so(2,1) spectrum-generating algebra of the two-dimensional Dirac–Coulomb problem

1. Premises and radial equations

A carrier of charge −e moves in a plane around a fixed point charge +Ze. Its two-component wave function obeys HΨ = EΨ with

H = v₀(σ_x p_x + σ_y p_y) + Δσ_z − Ze²/(4πε₀ε_r r).

The σ are the Pauli matrices, v₀ is the velocity of the Dirac cone, 2Δ > 0 is the gap and ε_r is a constant relative permittivity. E is counted from midgap. State counts refer to this single equation, that is, to one cone and one spin. The coupling constant is

g = Ze²/(4πε₀ε_r ħv₀).

For v₀ = c, Δ = mc² and ε_r = 1 it becomes g = Zα. In sections 1 to 8 energies are in units of Δ and lengths in units of r₀ = ħv₀/Δ, so that H = σ·p + σ_z − g/r.

Premises:
(a) 0 < g < 1/2.
(b) A bound state has |E| < 1 and is square-integrable.
(c) Its potential energy is finite: ∫|Ψ|² d²r/r < ∞.

The angular momentum J = −i∂/∂φ + σ_z/2 commutes with H. We define κ as its eigenvalue. A single-valued Ψ requires κ = ±1/2, ±3/2, …, and

Ψ = (2πr)^(−1/2) ( F(r) exp[i(κ − ½)φ], iG(r) exp[i(κ + ½)φ] ).

With p_x ± ip_y = −i exp(±iφ)[∂/∂r ± (i/r)∂/∂φ], the real radial functions satisfy

F′ − κF/r = −(E + 1 + g/r)G,
G′ + κG/r = (E − 1 + g/r)F.   (1)

The norm is ∫(F² + G²)dr. Premise (c) asks that ∫(F² + G²)dr/r be finite too.

2. Two equations of Coulomb form

Collect F and G in a column Φ and list matrices by rows. Then (1) reads

Φ′ = (K/r + M)Φ,
K = [[κ, −g], [g, −κ]],   M = [[0, −(E + 1)], [E − 1, 0]].   (2)

Multiplying out gives three multiples of the unit matrix:

K² = γ²,   M² = λ²,   KM + MK = −2gE,

where γ = √(κ² − g²) and λ = √(1 − E²). Both are real and positive by (a) and (b). Differentiate (2) and use it again to remove Φ′:

Φ″ = [(γ² − K)/r² − 2gE/r + λ²]Φ.   (3)

One matrix, K, is left. Its eigenvectors for the eigenvalues +γ and −γ are

χ₊ = (κ + γ, g),   χ₋ = (g, κ + γ).

Their determinant 2γ(κ + γ) is nonzero for g > 0, so we may write Φ = uχ₊ + wχ₋. The first-order system becomes

u′ − γu/r + (gE/γ)u = −(κE/γ + 1)w,
w′ + γw/r − (gE/γ)w = (κE/γ − 1)u.   (4)

The second-order equation (3) separates:

−f″ + [l(l + 1)/r² − 2gE/r + λ²]f = 0,   (5)

with l = γ − 1 for f = u and l = γ for f = w.

The origin is a regular singular point of (2). The two Frobenius solutions start as r^γ χ₊ and r^(−γ) χ₋, and (c) rejects the second. Hence in a bound state u is r^γ times a power series with nonzero constant term, and w is r^(γ+1) times a power series. In both cases the prefactor is r^k with

k = l + 1,   so k = γ for u and k = γ + 1 for w.   (6)

For |κ| = 1/2 we have γ < 1/2, and r^(−γ) is square-integrable at the origin. In these channels (c) is a condition independent of (b).

3. The algebra

Let p_r = −i d/dr act on the reduced functions u and w. Put A = r p_r² + l(l + 1)/r and define

T₃ = ½(A + r),   T₁ = ½(A − r),   T₂ = r p_r.   (7)

Differentiation gives [A, r] = −2iT₂. The operator r d/dr counts powers of length, and A has degree −1, so [T₂, r] = −ir and [T₂, A] = iA. Therefore

[T₁, T₂] = −iT₃,   [T₂, T₃] = iT₁,   [T₃, T₁] = iT₂.   (8)

These are the commutation relations of so(2,1). The Casimir operator, which commutes with all three generators, is

C = T₃² − T₁² − T₂² = ½(Ar + rA) + (r d/dr)².

Since ½(Ar + rA) = −(r d/dr)² + l(l + 1), the derivatives cancel:

C = l(l + 1) = k(k − 1).   (9)

Take the scalar product ⟨f|h⟩ = ∫f*h dr/r. Let D_k be the space of functions r^k times a function that is smooth for r ≥ 0 and decays exponentially together with its derivatives. The generators map D_k into itself, because the term in r^(k−1) cancels in A. Integration by parts leaves boundary terms of order r^(2k), which vanish for k > 0. So T₁, T₂ and T₃ are Hermitian on D_k. A bound solution of (5) decays as a power times exp(−λr) and lies in D_k.

4. The discrete series

The ladder operators are

T₊ = T₁ + iT₂ = T₃ − r + r d/dr,
T₋ = T₁ − iT₂ = T₃ − r − r d/dr.

From (8) and (9), [T₃, T₊] = T₊, [T₃, T₋] = −T₋ and T₋T₊ = T₃² + T₃ − C.

The conditions T₋s₀ = 0 and T₃s₀ = ks₀ give s₀ ∝ r^k exp(−r). Each application of T₊ raises the eigenvalue of T₃ by one. On the state with eigenvalue k + n, the product T₋T₊ equals (k + n)(k + n + 1) − k(k − 1) = (n + 1)(2k + n). The normalized states thus obey

T₃s_n = (k + n)s_n,
T₊s_n = √[(n + 1)(2k + n)] s_(n+1),   n = 0, 1, 2, …   (10)

This tower is the positive discrete series with lowest weight k. In the variable 2r the eigenvalue equation of T₃ reduces to Laguerre's equation, and

s_n(r) = √[n!/Γ(n + 2k)] (2r)^k exp(−r) L_n^(2k−1)(2r).   (11)

Laguerre polynomials with upper index above −1 are complete. For k > 0 the s_n are therefore a complete orthonormal set for the measure dr/r. In this basis T₃ is diagonal, and T₁ = ½(T₊ + T₋) links neighbours:

⟨s_(n+1)|T₁|s_n⟩ = ½√[(n + 1)(2k + n)].   (12)

The Casimir value does not fix k, since k and 1 − k give the same C. For |κ| = 1/2 and l = γ − 1 both roots, γ and 1 − γ, are positive and give normalizable towers. But u ∝ r^(1−γ) near the origin makes the left side of the first equation (4) start as (1 − 2γ)r^(−γ). This requires w ∝ r^(−γ), against (c). The Dirac system thus selects k = γ, here the smaller root.

5. The tilt

Multiply (5) by r. It becomes (A + λ²r)f = 2gEf, which is linear in the generators:

[(1 + λ²)T₃ + (1 − λ²)T₁]f = 2gEf.   (13)

The tilt operator U(θ) = exp(iθT₂) is a dilation: it sends h(r) to h(br), with b = exp θ. It preserves dr/r and is unitary. By the degrees of A and r,

U(−θ)AU(θ) = bA,   U(−θ)rU(θ) = r/b.

Substituting f = U(θ)h turns (13) into

[(b + λ²/b)T₃ + (b − λ²/b)T₁]h = 2gEh.

Write θ = ln λ + δ, so that b = λ exp δ, and call δ the excess tilt. Division by 2λ gives

(cosh δ T₃ + sinh δ T₁)h = νh,   ν = gE/λ.   (14)

An eigenvalue ν fixes the energy and the decay constant:

E = ν/√(ν² + g²),   λ = g/√(ν² + g²).   (15)

E increases with ν. For a chosen δ, equation (15) also fixes the scale b of the basis functions s_n(br).

6. The smallest model: two basis functions

With the single function s₀, the projection of (14) gives ν = k cosh δ. There T₁ has no matrix element and there is no level spacing. The smallest basis that contains both is

s₀ = (2r)^k exp(−r)/√Γ(2k),   s₁ = (2k − 2r)s₀/√(2k).

By (10) the projected generators are

T₃ = [[k, 0], [0, k + 1]],
T₁ = √(k/2) [[0, 1], [1, 0]],
T₂ = √(k/2) [[0, i], [−i, 0]].

They satisfy the second and third relations (8). The first fails in the upper state, since [T₁, T₂] = −i[[k, 0], [0, −k]]. No finite part of the tower can satisfy it: a commutator of finite matrices has zero trace, while T₃ has positive trace.

Put h = c₀s₀ + c₁s₁ and project (14) on the two functions:

k cosh δ c₀ + √(k/2) sinh δ c₁ = νc₀,
√(k/2) sinh δ c₀ + (k + 1) cosh δ c₁ = νc₁.   (16)

The two roots are

ν± = (k + ½) cosh δ ± ½√(cosh²δ + 2k sinh²δ).   (17)

Three properties follow.

Closure. At δ = 0 the matrix is diagonal, with ν₋ = k and ν₊ = k + 1. By (12), the part of (14) dropped in the projection is √(k + ½) sinh δ c₁s₂. It vanishes at δ = 0. For δ ≠ 0 the coupling in (16) makes c₁ nonzero in both eigenvectors, and the dropped part survives. The model's eigenfunctions therefore solve the differential equation exactly if and only if θ = ln λ.

Bounds. Equation (17) gives ν₊ ≥ k + 1. The characteristic polynomial of (16), evaluated at ν = k, gives

(ν₋ − k)(ν₊ − k) = k(k + ½)(cosh δ − 1)².   (18)

Hence ν₋ ≥ k. Both bounds are reached at δ = 0 and nowhere else. Since E increases with ν, minimizing either model energy over δ finds the tilt θ = ln λ.

Sensitivity. Expansion of (17) gives

ν₋ = k + k(2k + 1)δ⁴/8 + O(δ⁶),
ν₊ = k + 1 + (2k + 1)δ²/2 + O(δ⁴).   (19)

The second function removes the shift kδ²/2 that the one-function result has in the lower level.

For the component u we set k = γ. At δ = 0, with γ² + g² = κ², the model's two energies are

E₀ = γ/|κ|,   E₁ = (γ + 1)/√(κ² + 2γ + 1).   (20)

7. The general statement

Return to the whole tower and choose θ = ln λ. The T₁ term of (14) drops out:

T₃h = (gE/λ)h.   (21)

For v₀ = c and ε_r = 1, in units ħ = c = 1 with the mass restored, the tilt is θ = ln[√(m² − E²)/m] and the eigenvalue in (21) is ZαE/√(m² − E²).

T₃ is Hermitian on D_k, so h is orthogonal to every s_n whose eigenvalue differs from gE/λ. By completeness, a nonzero h must be a multiple of one of the s_n. The component u is nonzero in every bound state and has k = γ. Consequently

gE/λ = n_r + γ,   n_r = 0, 1, 2, …,

E = [1 + g²/(n_r + γ)²]^(−1/2).   (22)

All these energies are positive, because T₃ is. The component w has the same ν but lowest weight γ + 1. It is therefore rung n_r − 1 of its tower, and it vanishes for n_r = 0. The cases n_r = 0 and 1 of (22) are the model's energies (20).

Each level has its own tilt θ_n = ln λ_n, with λ_n from (15) at ν = n + γ. Successive radial functions are related by

u_(n+1) ∝ U(θ_(n+1)) T₊ U(−θ_n) u_n.

The generators thus produce all levels of one κ from the lowest rung, which is the meaning of a spectrum-generating algebra.

Now compare the model with the tower at δ ≠ 0. In the tower,

cosh δ T₃ + sinh δ T₁ = U(−δ)T₃U(δ),

so the spectrum k + n does not depend on δ. The dependence in (17) comes from the truncation. The lowest eigenfunction of the full operator is s₀(r exp(−δ)). Expand it with the generating function

Σ L_n^(a)(x) zⁿ = (1 − z)^(−a−1) exp[−xz/(1 − z)],

taking x = 2r, a = 2k − 1 and z = −τ, where τ = tanh(δ/2). Its coefficients on the s_n are

c_n = (1 − τ²)^k (−τ)ⁿ √[Γ(n + 2k)/(n! Γ(2k))].   (23)

The weight outside the two-function space is

P = 1 − (1 − τ²)^(2k)(1 + 2kτ²) = k(2k + 1)δ⁴/16 + O(δ⁶).   (24)

To leading order this weight sits on s₂, two units of T₃ above s₀. Accordingly (19) and (24) give ν₋ − k = 2P + O(δ⁶).

8. Spinors and the sign of κ

Equation (5) was obtained by differentiation, so (22) is a necessary condition. It remains to impose (4). Write n = n_r and ν = n + γ. Let s_n denote the tower with k = γ and t_n the tower with k = γ + 1, both as functions of y = λr. For n ≥ 1, with Q = √[n(n + 2γ)] = √(ν² − γ²),

(d/dy − γ/y + ν/γ)s_n = −(Q/γ)t_(n−1),
(d/dy + γ/y − ν/γ)t_(n−1) = (Q/γ)s_n.   (25)

The first line follows from (11) and the identity 2γL′ + nL = −xL_(n−1)^(2γ+1)(x) for L = L_n^(2γ−1)(x). For the second, apply its operator to the first line. By T₃s_n = νs_n, the product of the two operators acts on s_n as 1 − ν²/γ² = −Q²/γ².

Set u = c_u s_n(λr) and w = c_w t_(n−1)(λr), and use gE = λν. The Dirac system (4) closes on these two functions, one from each tower:

λQ c_u = (κE + γ)c_w,
λQ c_w = (κE − γ)c_u.   (26)

A nonzero solution requires λ²Q² = κ²E² − γ². This holds identically, since λ²(ν² − γ²) = g²E² − (1 − E²)γ². Each n_r ≥ 1 therefore gives one state for each sign of κ, with

c_w/c_u = λQ/(κE + γ).   (27)

The two states have the same energy, because γ depends on κ². Their ratios (27) have the product −1.

For n_r = 0 we have w = 0. The first equation (4) is satisfied by u = s₀(λr), and the second demands κE = γ. With E = γ/|κ| this means κ > 0. The lowest rung exists for positive κ and is absent for negative κ.

Up to normalization, and with x = 2λr, the spinors of the model's two levels are

n_r = 0:   Φ = x^γ exp(−x/2) χ₊,   λ = g/κ,   κ > 0,
n_r = 1:   Φ = x^γ exp(−x/2) [(2γ − x)χ₊ + λxχ₋/(κE + γ)].   (28)

Group the levels by N = n_r + |κ| = 1/2, 3/2, …. A shell contains both signs of κ for each |κ| < N, together with κ = +N, which makes 2N states. Expanding (22) in g² gives

E = 1 − g²/(2N²) − [g⁴/(2N⁴)](N/|κ| − 3/4) + O(g⁶).   (29)

The shell is degenerate at order g² and splits according to |κ| at order g⁴.

9. Numbers for a model channel

Take a donor with Z = 1 in a model two-dimensional semiconductor channel. The assumed parameters are Δ = 0.8 eV, v₀ = 5 × 10⁵ m/s and ε_r = 12. All results below are those of this model. They start from

g = 0.3646,   r₀ = 0.411 nm,   γ = 0.34213 for |κ| = 1/2,

so premise (a) holds. The binding energy is B = Δ(1 − E), with E in units of Δ from (15).

Two-function model for κ = +1/2 and k = γ. The columns follow from (17) and (24); B₋ and B₊ belong to ν₋ and ν₊.

δ      ν₋      ν₊      B₋ (meV)      B₊ (meV)      P
0      0.34213      1.34213      252.59      27.98      0
1/4      0.34240      1.39477      252.36      26.01      1.38 × 10⁻⁴
1/2      0.34601      1.55322      249.31      21.17      0.00210
1      0.38760      2.21137      217.30      10.66      0.0276

The first row has ν₋ = γ and unit spacing. Both binding energies fall as δ grows, in agreement with the bounds of section 6. At δ = 1/4 the shift ν₋ − γ is 2.70 × 10⁻⁴. The leading term of (19) gives 2.81 × 10⁻⁴, and 2P is 2.76 × 10⁻⁴.

Larger bases at fixed δ = 1. Diagonalizing (14) with the elements (10) and (12) on the first few rungs gives these two lowest eigenvalues:

functions      lowest ν      second ν
2      0.387596      2.211366
4      0.345291      1.477565
8      0.342145      1.344335
16      0.342134      1.342134
whole tower      0.342134      1.342134

Sixteen functions at δ = 1 agree with γ and γ + 1 to within one part per million. Two functions at δ = 0 give these values identically.

Compared with the exact eigenvalues γ and γ + 1 of the whole tower, the two-function roots ν₋ and ν₊ of (17) lie higher at every excess tilt except δ = 0, where they touch them. The figure shows both roots against δ for κ = +1/2 and k = γ = 0.34213, together with the one-function result γ cosh δ. That result and ν₊ rise as δ², whereas ν₋ rises only as δ⁴ and stays close to γ over a much wider range of tilts.

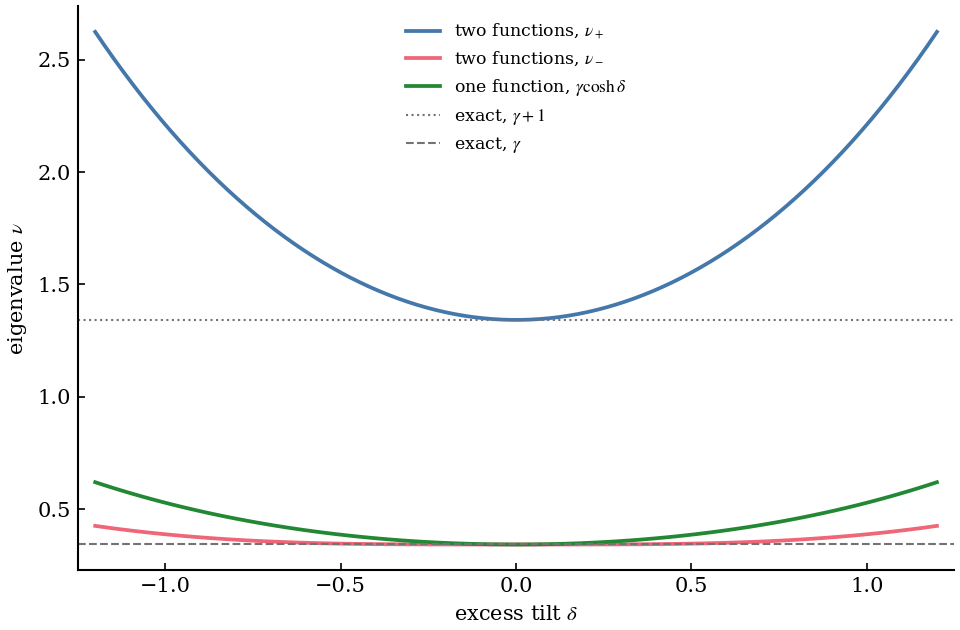

The first three shells from the general formula (22). The decay length is r₀/λ, and B₂ = Δg²/(2N²) is the order-g² term of (29).

N      n_r      κ      ν      θ = ln λ      r₀/λ (nm)      B (meV)      B₂ (meV)
1/2      0      +1/2      0.3421      -0.316      0.564      252.59      212.71
3/2      1      ±1/2      1.3421      -1.339      1.57      27.98      23.63
3/2      0      +3/2      1.4550      -1.414      1.69      23.99      23.63
5/2      2      ±1/2      2.3421      -1.872      2.67      9.52      8.51
5/2      1      ±3/2      2.4550      -1.918      2.80      8.68      8.51
5/2      0      +5/2      2.4733      -1.925      2.82      8.55      8.51

The first two binding energies are those of the two-function model at δ = 0, each at its own tilt. In the shell N = 3/2 the pair κ = ±1/2 lies 3.99 meV below the state κ = +3/2. The root k = 1 − γ of section 4 would put a further level at a binding energy of 100 meV; premise (c) removes it.

In the ground state, (28) gives the constant ratio G/F = g/(κ + γ) = 0.433. For n_r = 1, (27) gives c_w/c_u = 0.413 at κ = +1/2 and −2.42 at κ = −1/2. These two states are built from the same two radial functions and share the eigenvalue γ + 1 = 1.3421 of T₃.